\section*{Truncation of the R-matrix sum and the Buttle correction}

\paragraph{Conventions.}
A nonrelativistic electron of mass $m$ and energy $E=\hbar^2k^2/2m$ moves with zero angular momentum in a real local potential $V(r)$. The inner region is $0\le r\le a$. In the variables
\begin{equation}
s=\frac{r}{a},\qquad E_a=\frac{\hbar^2}{2ma^2},\qquad \varepsilon=\frac{E}{E_a}=x^2,\qquad x=ka,\qquad v=\frac{V}{E_a},
\end{equation}
the radial function obeys $-\psi''+v\psi=\varepsilon\psi$ with $\psi(0)=0$. A prime denotes $d/ds$ and a dot $d/d\varepsilon$. The potential is bounded apart from a possible Coulomb term proportional to $1/s$. We write $\langle f|h\rangle=\int_0^1 fh\,ds$ and $\|f\|^2=\langle f|f\rangle$. The R-matrix is $R=\psi(1)/[\psi'(1)-B\psi(1)]$, with $B=0$ throughout. Energies are taken away from the poles of the quantities in which they appear.

\paragraph{Problem 1. Zero slope in every term.}
Let $u_n$ be the real orthonormal solutions of $-u_n''+vu_n=\lambda_nu_n$ with $u_n(0)=0$ and $u_n'(1)=0$, ordered by increasing $\lambda_n$, and let $w_n=u_n(1)$. Derive the pole sum for $R$, and find the sign of the error made by keeping $N$ terms.

\paragraph{Solution.}
Normalise $\psi'(1)=1$, so that $R=\psi(1)$. For any $f$ with $f(0)=0$ and a square-integrable derivative, integration by parts gives
\begin{equation}\label{weak}
A(f,\psi)\equiv\int_0^1\left[f'\psi'+(v-\varepsilon)f\psi\right]ds=f(1).
\end{equation}
With $u_n$ in place of $\psi$ the surface term vanishes, and $A(f,u_n)=(\lambda_n-\varepsilon)\langle f|u_n\rangle$. Since $A$ is symmetric, the expansion coefficients of $\psi$ are $c_n=\langle u_n|\psi\rangle=w_n/(\lambda_n-\varepsilon)$. By the Sturm--Liouville expansion theorem, the series for such a function and its derivative both converge in the mean. The Cauchy--Schwarz inequality gives $|f(1)|\le\|f'\|$, so the surface value converges too:
\begin{equation}\label{sum}
R=\sum_{n=1}^\infty\frac{w_n^2}{\lambda_n-\varepsilon},\qquad
T_N(\varepsilon)\equiv\sum_{n>N}\frac{w_n^2}{\lambda_n-\varepsilon}.
\end{equation}
For $\varepsilon<\lambda_{N+1}$ every term of the tail $T_N$ is positive and increases with energy. The truncated sum therefore lies below $R$, and the omitted poles cannot cancel one another.

\emph{On the slope.} Every partial sum has zero slope at $s=1$, whereas $\psi'(1)=1$. The two facts are compatible because convergence in the mean does not fix a derivative at a single point. The unit slope enters through the right side of \eqref{weak} and cannot be recovered by differentiating the series term by term at the surface.

\paragraph{Problem 2. The free tail.}
For $v=0$, sum the series and its tail. Under what condition is the tail close to $2/(\pi^2N)$?

\paragraph{Solution.}
The eigenfunctions are $u_n=\sqrt2\sin q_ns$ with $q_n=(n-\tfrac12)\pi$, so $\lambda_n=q_n^2$ and $w_n^2=2$. The solution of unit slope is $\psi=\sin(xs)/(x\cos x)$. Equation \eqref{sum} becomes
\begin{equation}\label{free}
\frac{\tan x}{x}=\sum_{n=1}^\infty\frac{2}{(n-\frac12)^2\pi^2-x^2}.
\end{equation}
Each term equals $[1/(q_n-x)-1/(q_n+x)]/x$. The digamma function $\Psi$ satisfies $\sum_{j\ge0}[1/(j+y_1)-1/(j+y_2)]=\Psi(y_2)-\Psi(y_1)$, so the free tail is
\begin{equation}\label{tail}
T_N^{\rm f}=\frac{1}{\pi x}\left[\Psi\!\left(N+\frac12+\frac{x}{\pi}\right)-\Psi\!\left(N+\frac12-\frac{x}{\pi}\right)\right].
\end{equation}
Insert $\Psi(y+\tfrac12)=\ln y+1/(24y^2)+O(y^{-4})$. At a fixed ratio $\xi=x/(N\pi)$ between 0 and 1,
\begin{equation}\label{xi}
T_N^{\rm f}=\frac{2}{\pi^2N}\,\frac{\mathrm{artanh}\,\xi}{\xi}+O(N^{-3}).
\end{equation}
At fixed energy the same expansion gives
\begin{equation}\label{large}
T_N^{\rm f}=\frac{2}{\pi^2N}+\frac{1}{N^3}\left(\frac{2\varepsilon}{3\pi^4}-\frac{1}{6\pi^2}\right)+O(N^{-5}),\qquad
\dot T_N^{\rm f}=\frac{2}{3\pi^4N^3}+O(N^{-5}).
\end{equation}

\emph{On the condition.} The estimate $2/(\pi^2N)$ holds for large $N$ and $ka\ll N\pi$. At $\xi=\tfrac12$ the leading term of \eqref{xi} already exceeds it by the factor $\ln3$.

\emph{On the two rates.} The tail falls as $1/N$ because $w_n^2$ does not decay while $\lambda_n$ grows as $n^2$. Its energy derivative falls as $N^{-3}$. A constant shift of the potential is equivalent to a shift of energy, so it leaves the leading term of the tail unchanged.

\paragraph{Problem 3. A phase shift without a potential.}
Match the first $N$ terms of \eqref{free} to an outer wave $\sin(xs+\delta)$. Find the spurious phase shift, and evaluate it for $x=10$ and $N=20$.

\paragraph{Solution.}
Matching requires $\tan(x+\delta)=\tan x-xT_N^{\rm f}$. The subtraction formula for the tangent gives
\begin{equation}\label{phase}
\tan\delta=-\frac{xT_N^{\rm f}\cos^2x}{1-xT_N^{\rm f}\sin x\cos x}.
\end{equation}
For the given values $T_N^{\rm f}=0.01022$, against $2/(\pi^2N)=0.01013$, and the branch nearest zero is $\delta=-0.0753$ rad.

\emph{On enlarging the basis.} At fixed $x$ and large $N$, equation \eqref{phase} reduces to $\delta\simeq-2x\cos^2x/(\pi^2N)$. By this form, bringing $|\delta|$ down to $0.001$ rad at the same energy takes $N\approx1400$ terms.

\paragraph{Problem 4. What the correction keeps.}
Write $v=v_0+U$, with $U$ bounded and $v_0$ a solvable reference potential whose R-matrix is $R_0$. From here on $u_n$, $\lambda_n$, $w_n$ and $T_N$ belong to $v_0$, while $A$, $\psi$ and $R$ belong to $v$. Make $2f(1)-A(f,f)$ stationary among the combinations $f$ of $u_1,\dots,u_N$. Express the error of the stationary value $R_N$ as a sum over the omitted orbitals.

\paragraph{Solution.}
The stationary function $\psi_N$ satisfies $A(u_n,\psi_N)=w_n$ for $n\le N$. Hence $A(\psi_N,\psi_N)=\psi_N(1)$, and the stationary value is $R_N=\psi_N(1)$. With the $N\times N$ matrix $H_{nl}=\lambda_n\delta_{nl}+\langle u_n|Uu_l\rangle$ and the column $w$ of surface values,
\begin{equation}
R_N=w^{\mathsf T}(H-\varepsilon)^{-1}w=\sum_{j=1}^N\frac{\omega_j^2}{\Lambda_j-\varepsilon}.
\end{equation}
Here $\Lambda_j$ are the eigenvalues of $H$, and $\omega_j$ are the surface values of its normalised eigenfunctions.

Define $p_n=\langle u_n|U\psi\rangle$ and $\tilde p_n=\langle u_n|U\psi_N\rangle$. Setting $f=u_n$ in \eqref{weak} gives $c_n=(w_n-p_n)/(\lambda_n-\varepsilon)$. For $n>N$ the orbital $u_n$ is orthogonal to $\psi_N$, so $A(\psi_N,u_n)=\tilde p_n$. Setting $f=\psi_N$ in \eqref{weak} and expanding $\psi$ then gives
\begin{equation}
R_N=A(\psi_N,\psi)=\sum_{n\le N}c_nw_n+\sum_{n>N}c_n\tilde p_n.
\end{equation}
Subtract this from $R=\sum_nc_nw_n$:
\begin{equation}\label{identity}
R-R_N=\sum_{n>N}\frac{(w_n-p_n)(w_n-\tilde p_n)}{\lambda_n-\varepsilon}.
\end{equation}
Dropping $p_n$ and $\tilde p_n$, which carry the action of $U$ on the omitted orbitals, leaves the reference tail $T_N=R_0-R_{0,N}$. This is the Buttle correction, and the corrected R-matrix is
\begin{equation}\label{buttle}
R^{\rm B}=R_N+\left(R_0-R_{0,N}\right),\qquad
R_{0,N}=\sum_{n=1}^N\frac{w_n^2}{\lambda_n-\varepsilon}.
\end{equation}

\emph{On the bracket.} No infinite sum has to be evaluated, since $R_0$ comes from solving the reference equation at the energy $\varepsilon$. For $U=0$ we have $R_N=R_{0,N}$ and $R^{\rm B}=R$, which removes the spurious phase shift of Problem 3.

\emph{On the poles.} The two terms in the bracket share the poles $\lambda_1,\dots,\lambda_N$ with equal residues. Their difference is therefore smooth below $\lambda_{N+1}$, and in that range the correction changes neither the positions nor the residues of the poles of $R_N$.

\paragraph{Problem 5. What the correction leaves.}
Take $v_0=0$ and a $U$ that is twice continuously differentiable on $[0,1]$. Fix an energy at which $R_N$ and $\|\psi_N\|$ stay bounded as $N$ grows. Show that the remainder $D=R-R^{\rm B}$ is $O(N^{-3})$, and check the rate for $U=s$ at $\varepsilon=0$.

\paragraph{Solution.}
Let $\rho^2=\sum_{n>N}p_n^2$ and $\tilde\rho^2=\sum_{n>N}\tilde p_n^2$. Subtract $T_N$ from \eqref{identity} and apply the Cauchy--Schwarz inequality. For $\varepsilon<\lambda_{N+1}$,
\begin{equation}\label{bound}
|D|\le(\rho+\tilde\rho)\,\dot T_N^{1/2}+\frac{\rho\tilde\rho}{\lambda_{N+1}-\varepsilon}.
\end{equation}
For a function $f$ with $f(0)=0$, two integrations by parts give $q_n^2\langle u_n|f\rangle=w_nf'(1)-\langle u_n|f''\rangle$. The triangle inequality and Bessel's inequality then yield
\begin{equation}
\Big(\sum_{n>N}\langle u_n|f\rangle^2\Big)^{1/2}\le|f'(1)|\Big(\sum_{n>N}\frac{2}{q_n^4}\Big)^{1/2}+\frac{\|f''\|}{q_{N+1}^2}.
\end{equation}
The choice $f=U\psi$ does not depend on $N$, so $\rho=O(N^{-3/2})$.

For $f=U\psi_N$ the slope $f'(1)=U'(1)R_N$ is bounded, and so is $\|\psi_N'\|$, because $A(\psi_N,\psi_N)=R_N$. The $N$ coefficients of $-\psi_N''$ are $w_n+\langle u_n|(\varepsilon-U)\psi_N\rangle$, which makes $\|f''\|=O(N^{1/2})$. Thus $\tilde\rho=O(N^{-3/2})$ as well. With $\dot T_N=O(N^{-3})$ from \eqref{large}, the bound \eqref{bound} gives $D=O(N^{-3})$.

For $U=s$ and $\varepsilon=0$ the regular solution is proportional to $\sqrt s\,I_{1/3}(\tfrac23s^{3/2})$, where $I_\nu$ is the modified Bessel function. Hence $R=I_{1/3}(\tfrac23)/I_{-2/3}(\tfrac23)=0.80548$. The correction is the limit of \eqref{tail} as $x\to0$, and inverting $H$ gives the following errors.
\begin{center}
\begin{tabular}{ccc}
$N$ & $R-R_N$ & $R-R^{\rm B}$\\ \hline
$10$ & $0.0202$ & $-1.83 \times 10^{-5}$\\
$20$ & $0.0101$ & $-2.28 \times 10^{-6}$
\end{tabular}
\end{center}
Doubling the basis divides the uncorrected error by $2.00$ and the corrected error by $8.04$. The rates $N^{-1}$ and $N^{-3}$ correspond to the factors 2 and 8.

\paragraph{Problem 6. Two channels.}
Two channels share the potential $v_0$ and have the scaled thresholds $0$ and $\Delta>0$. A constant $\gamma$ couples them in the inner region, so that the two-component function obeys
\begin{equation}
-\psi''+v_0\psi+W\psi=\varepsilon\psi,\qquad
W=\begin{pmatrix}0&\gamma\\ \gamma&\Delta\end{pmatrix},\qquad \psi(1)=R\,\psi'(1).
\end{equation}
Use $u_1,\dots,u_N$ in each channel and the uncoupled channels as the reference. Find the correction and its remainder.

\paragraph{Solution.}
A constant rotation of the channels diagonalises $W$ and maps the space spanned by the basis onto itself. The eigenvalues are $\mu_\pm=\tfrac12\big(\Delta\pm\sqrt{\Delta^2+4\gamma^2}\big)$, and each rotated channel is the one-channel reference problem at the energy $\varepsilon-\mu_\pm$. Therefore $R=R_0(\varepsilon-W)$ and $R_N=R_{0,N}(\varepsilon-W)$, where a function of the matrix means
\begin{equation}\label{matrix}
f(\varepsilon-W)=f(\varepsilon-\mu_-)\frac{\mu_+-W}{\mu_+-\mu_-}+f(\varepsilon-\mu_+)\frac{W-\mu_-}{\mu_+-\mu_-}.
\end{equation}
The reference has $\gamma=0$, so its tail is diagonal, with each entry taken at its own channel energy $\varepsilon_1=\varepsilon$ or $\varepsilon_2=\varepsilon-\Delta$:
\begin{equation}\label{two}
R^{\rm B}=R_N+\begin{pmatrix}T_N(\varepsilon_1)&0\\0&T_N(\varepsilon_2)\end{pmatrix}.
\end{equation}
The true tail is $T_N(\varepsilon-W)$. For $\varepsilon-\mu_-<\lambda_{N+1}$, equation \eqref{matrix} and the mean value theorem give
\begin{equation}\label{off}
D_{12}=\gamma\,\frac{T_N(\varepsilon-\mu_+)-T_N(\varepsilon-\mu_-)}{\mu_+-\mu_-}=-\gamma\,\dot T_N(\bar\varepsilon),
\end{equation}
with $\bar\varepsilon$ between $\varepsilon-\mu_+$ and $\varepsilon-\mu_-$.

\emph{On the missing off-diagonal correction.} The element $R_{12}$ is left uncorrected, but its error involves the slope of the tail instead of the tail itself. For a free reference, \eqref{large} makes it $-2\gamma/(3\pi^4N^3)$ to leading order. The diagonal remainders are even in $\gamma$ and vanish at $\gamma=0$, so they are $O(\gamma^2)$.

The gap between the correction $T_N(\varepsilon_1)$ and the remainder $|D_{12}|$ widens as the basis grows, because the first falls as $1/N$ and the second as $N^{-3}$. The figure shows both for a free reference, from \eqref{tail} and \eqref{off} with $N$ treated as continuous, at the values $\varepsilon_1=220.5$, $\varepsilon_2=93.75$ and $\gamma=1.84$ used in Problem 8. Each lies above its leading form for a small basis, where the first omitted pole is near, and approaches it once $N\pi\gg\sqrt{\varepsilon_1}$.

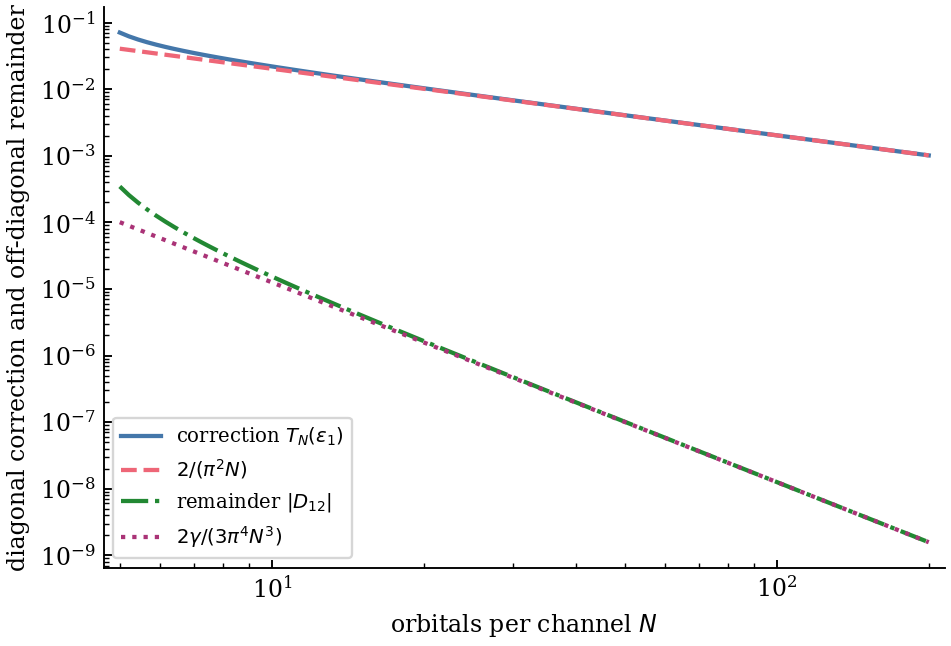

\paragraph{Problem 7. A diagonal correction in an inelastic probability.}
Let both channels be open and uncoupled for $s>1$. Express the transition probability $|S_{21}|^2$ through $R$, and locate the effect of \eqref{two}.

\paragraph{Solution.}
Let $O_c$ be the outgoing wave in channel $c$, normalised to $\mathrm{Im}(O_c^*O_c')=1$. Define $L_c=O_c'(1)/O_c(1)$ and $P_c=\mathrm{Im}\,L_c=|O_c(1)|^{-2}$, and let $L$ be the diagonal matrix of the $L_c$. For incidence in channel 1 the outer solution is $\psi_c=O_c^*\delta_{c1}-O_cS_{c1}$. At the surface it obeys $\psi_c'-L_c\psi_c=-2iP_1O_1^*\delta_{c1}$. Combining this with $\psi=R\psi'$ gives
\begin{equation}
\psi_2(1)=-2iP_1O_1^*(1)\left[(1-RL)^{-1}R\right]_{21}.
\end{equation}
The matrix element equals $R_{12}/\det(1-RL)$, and $|S_{21}|^2=P_2|\psi_2(1)|^2$. Thus
\begin{equation}\label{prob}
|S_{21}|^2=\frac{4P_1P_2R_{12}^2}{\left|(1-R_{11}L_1)(1-R_{22}L_2)-R_{12}^2L_1L_2\right|^2}.
\end{equation}

\emph{On the denominator.} The correction leaves the numerator unchanged and shifts each factor $1-R_{cc}L_c$ by $-T_N(\varepsilon_c)L_c$. A diagonal truncation error thus reaches the inelastic probability, multiplied by the logarithmic derivative of the outgoing wave.

\paragraph{Problem 8. An electron on an iron ion.}
An s-wave electron of energy $12$ keV meets a model of hydrogen-like $\mathrm{Fe}^{25+}$, with a fixed nucleus of charge number $Z=26$. Keep the target states $1s$ and $2s$, separated by the nonrelativistic gap $\tfrac38Z^2E_h$, where $E_h$ is the hartree, and omit exchange. In both channels the electron is taken to feel the Coulomb potential of the net charge number $z=Z-1$ at all radii. An assumed constant coupling of $100$ eV acts inside an assumed radius $a=0.5\,a_0$, where $a_0$ is the Bohr radius. With a continuum basis of $N=20$ orbitals per channel, find the model's R-matrix and excitation probability with and without the correction.

\paragraph{Solution.}
The energy unit is $E_a=54.4$ eV and the gap is $6.90$ keV. Hence $\varepsilon_1=220.5$, $\varepsilon_2=93.75$ and $\gamma=1.84$. Choose the reference $v_0=-g/s$ with $g=2za/a_0=25$. Its regular solution is $s\,e^{-ixs}M(\alpha,2,2ixs)$, where $M$ is Kummer's function and $\alpha=1+ig/(2x)$. The relation $y\,dM(\alpha,2,y)/dy=\alpha[M(\alpha+1,2,y)-M(\alpha,2,y)]$ gives
\begin{equation}\label{coulomb}
R_0=\left[1-ix-\alpha+\alpha\,\frac{M(\alpha+1,2,2ix)}{M(\alpha,2,2ix)}\right]^{-1}.
\end{equation}
As a function of $\varepsilon$ this has poles at $\lambda_n$ with residues $-w_n^2$, both obtained by solving the reference eigenvalue problem numerically. The basis consists of the lowest $N$ eigenfunctions, three of which have negative $\lambda_n$. The first omitted pole lies at $\lambda_{N+1}E_a=218$ keV, so the condition for \eqref{off} holds.

Subtracting the retained poles from \eqref{coulomb} gives the Buttle corrections
\begin{equation}
T_N(\varepsilon_1)=0.01050,\qquad T_N(\varepsilon_2)=0.01038.
\end{equation}
Both lie within 5 percent of $2/(\pi^2N)=0.01013$.

The outgoing waves are proportional to the Coulomb combination $G_0+iF_0$, with argument $\sqrt{\varepsilon_c}\,s$ and Sommerfeld parameter $-g/(2\sqrt{\varepsilon_c})$. They give $L_1=0.0253+15.67\,i$ and $L_2=0.0522+10.89\,i$. Equations \eqref{matrix}, \eqref{two} and \eqref{prob} then yield the table, whose last row uses the untruncated $R_0(\varepsilon-W)$.
\begin{center}
\begin{tabular}{lcccc}
 & $R_{11}$ & $R_{22}$ & $R_{12}$ & $|S_{21}|^2$\\ \hline
truncated & $-0.07821$ & $0.2771$ & $0.0051505$ & $7.158 \times 10^{-4}$\\
corrected & $-0.06771$ & $0.2875$ & $0.0051505$ & $7.882 \times 10^{-4}$\\
untruncated & $-0.06771$ & $0.2875$ & $0.0051487$ & $7.877 \times 10^{-4}$
\end{tabular}
\end{center}

\emph{On the remainder.} The off-diagonal remainder is $D_{12}=-1.74 \times 10^{-6}$, against $-1.57 \times 10^{-6}$ from the free-wave estimate $-2\gamma/(3\pi^4N^3)$. Each diagonal remainder is less than a hundredth of $D_{12}$ in magnitude.

\emph{On the choice of reference.} The tail in \eqref{buttle} belongs to the potential that generated the basis. The free tail \eqref{tail}, taken at $\varepsilon_1$, falls short of the Coulomb tail by $1.8 \times 10^{-4}$, which is more than ten times $|D_{12}|$.

\emph{On the probability.} With $20$ orbitals per channel, truncation gives the model's excitation probability a relative error of $-9.1$ percent. The Buttle correction reduces it to $0.067$ percent. This remaining error agrees with $-2D_{12}/R_{12}=0.067$ percent, the first-order effect of the uncorrected off-diagonal element in the numerator of \eqref{prob}.